Appendix. Response of the Fröhlich emission length of a slow electron

A.1 Model and question

An electron of kinetic energy E = ħ²k²/(2m), counted from the bottom of an isotropic parabolic band, moves in a uniform dielectric with one undamped, dispersionless longitudinal optical mode of energy w < E. The mode has the Bose occupation N = 1/[exp(y) − 1], with y = w/(k_B T). Final electron states are empty, no free carriers screen the interaction, and scattering is treated to first order by Fermi's golden rule. In SI units the squared Fröhlich matrix element for phonon wave vector q in a volume Ω is

|M|² = e²wκ/(2ε₀Ωq²),  κ = 1/ε∞ − 1/εₛ,

where ε₀ is the vacuum permittivity and ε∞ < εₛ are the high-frequency and static dielectric constants. The mean free path for emission is λ = v/Γ, with v = ħk/m the speed and Γ the emission rate; absorption events are not counted.

The reference case is an electron of 2 eV at 300 K in a model oxide with the assumed parameters w = 0.15 eV, ε∞ = 2, εₛ = 3 and m/mₑ = 1, where mₑ is the free-electron mass. All numbers below belong to this model.

Question: in which direction, and by what factor, does λ change when, with the other parameters fixed, (a) E is doubled, (b) T is doubled, (c) w is halved, (d) m is halved, (e) εₛ is multiplied by 1.1, or (f) ε∞ is multiplied by 1.1?

A.2 The emission length

The golden rule sums over final wave vectors k′, of energy E′:

Γ = (2π/ħ)(N + 1) Ω ∫ d³k′/(2π)³ |M|² δ(E′ − E + w).

Energy conservation fixes k′ = sk, with s = √(1 − w/E), and the radial integral ∫ k′² dk′ δ(E′ − E + w) gives mk′/ħ². With μ the cosine of the scattering angle, q² = k² + k′² − 2kk′μ, and the angular integral over −1 ≤ μ ≤ 1 is

2π ∫ dμ/q² = 2πL/(kk′),  L = ln[(1 + s)/(1 − s)].

Hence Γ = (N + 1)e²wκmL/(4πε₀ħ³k). Dividing by v and introducing the Bohr radius a₀ = 4πε₀ħ²/(mₑe²) gives

1/λ = [(N + 1)/(2a₀)] (m/mₑ) κ (w/E) L.  (A1)

In the reference case N = 0.00303, s = 0.962, L = 3.94 and λ = 2.14 nm.

A.3 Prediction by reasoning

For a parameter p define the slope S_p = ∂ln λ/∂ln p. Multiplying p by f multiplies λ by a ratio r, whose tangent estimate is f^S with S taken at the reference point. If S rises with p, ln λ is convex in ln p and r lies above the estimate; if S falls, r lies below it.

(a) Faster electron. The rate varies as L/k and the speed as k, so λ ∝ E/L. From ∂s/∂ln E = (1 − s²)/(2s) and dL/ds = 2/(1 − s²) follows ∂L/∂ln E = 1/s, and

S_E = 1 − 1/(sL) = 0.736.

Both s and L grow with E, so S_E rises while staying below 1. The path lengthens by a factor between 1.67 and 2.

(b) Hotter oxide. Heating adds stimulated emission and shortens the path. Since ∂ln(N + 1)/∂y = −N,

S_T = −yN = −0.0176.

The product yN = y/[exp(y) − 1] grows as y falls, so S_T falls on heating and the shortening exceeds the tangent estimate. With N + 1 = 1/[1 − exp(−y)], doubling T gives r_b = 1/[1 + exp(−y/2)].

(c) Softer mode. The energy w enters (A1) through w/E and w/(k_B T). Halving it is therefore equivalent to doubling both E and T, so that r_c = r_a r_b and S_w = −S_E − S_T. The weaker coupling lengthens the path and the larger occupation shortens it. The lower bound from (a) gives r_c > 1.58, so lengthening prevails.

(d) Lighter electron. At fixed E the rate varies as √m and the speed as 1/√m. Thus S_m = −1, and halving the mass doubles λ.

(e) Larger static constant. The lattice polarization grows, κ increases and the path shortens. From λ ∝ 1/κ the slope is −ε∞/(εₛ − ε∞). It rises with εₛ, so r lies above the estimate.

(f) Larger high-frequency constant. Stronger electronic screening reduces κ and lengthens the path. The slope εₛ/(εₛ − ε∞) rises with ε∞, so r again lies above the estimate.

A.4 Calculation

Evaluating (A1) with each changed parameter gives the last two columns.

Change | slope S | estimate f^S | ratio r | λ (nm)
(a) E doubled | 0.736 | 1.67 | 1.69 | 3.63
(b) T doubled | −0.0176 | 0.988 | 0.948 | 2.03
(c) w halved | −0.718 | 1.65 | 1.61 | 3.44
(d) m halved | −1 | 2 | 2 | 4.29
(e) εₛ × 1.1 | −2 | 0.826 | 0.846 | 1.81
(f) ε∞ × 1.1 | 3 | 1.33 | 1.38 | 2.95

Each sign and bound of A.3 is met. The slope of largest magnitude belongs to ε∞ and the smallest to T.

The sign in (a) depends on the starting energy. The product sL rises from zero at threshold, so S_E is negative until sL = 1, where λ has its minimum of 0.707 nm at E = 1.72w = 0.259 eV. Doubling E from 0.16 eV, below this minimum, multiplies λ by 0.551 and thus shortens the path.

The energy E is varied in the plot, which shows λ for the reference parameters (w = 0.15 eV, T = 300 K, m/mₑ = 1, ε∞ = 2, εₛ = 3) and for each of the changes (b), (c) and (d). The reference curve falls steeply from threshold to its minimum and then rises steadily, reaching 2.14 nm at 2 eV. At every energy, halving m doubles λ and doubling T multiplies it by 0.948, whereas halving w shortens the path close to the reference threshold and lengthens it at higher energies.

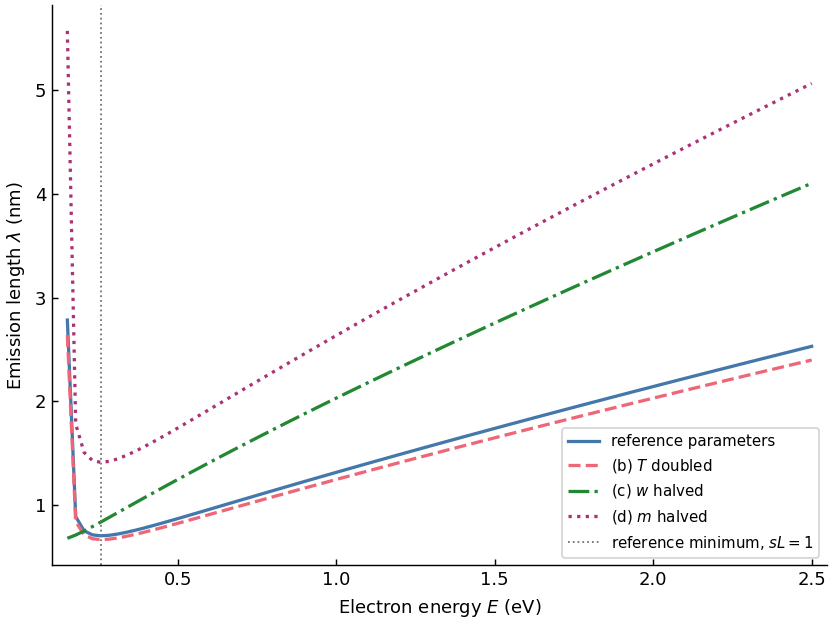

Each emission removes the energy w, so the energy emitted per unit path is w/λ, or 0.0700 eV/nm in the reference case. The changes at fixed w multiply it by 1/r. Halving w makes the emissions both rarer and smaller, and multiplies it by 1/(2r_c) = 0.311.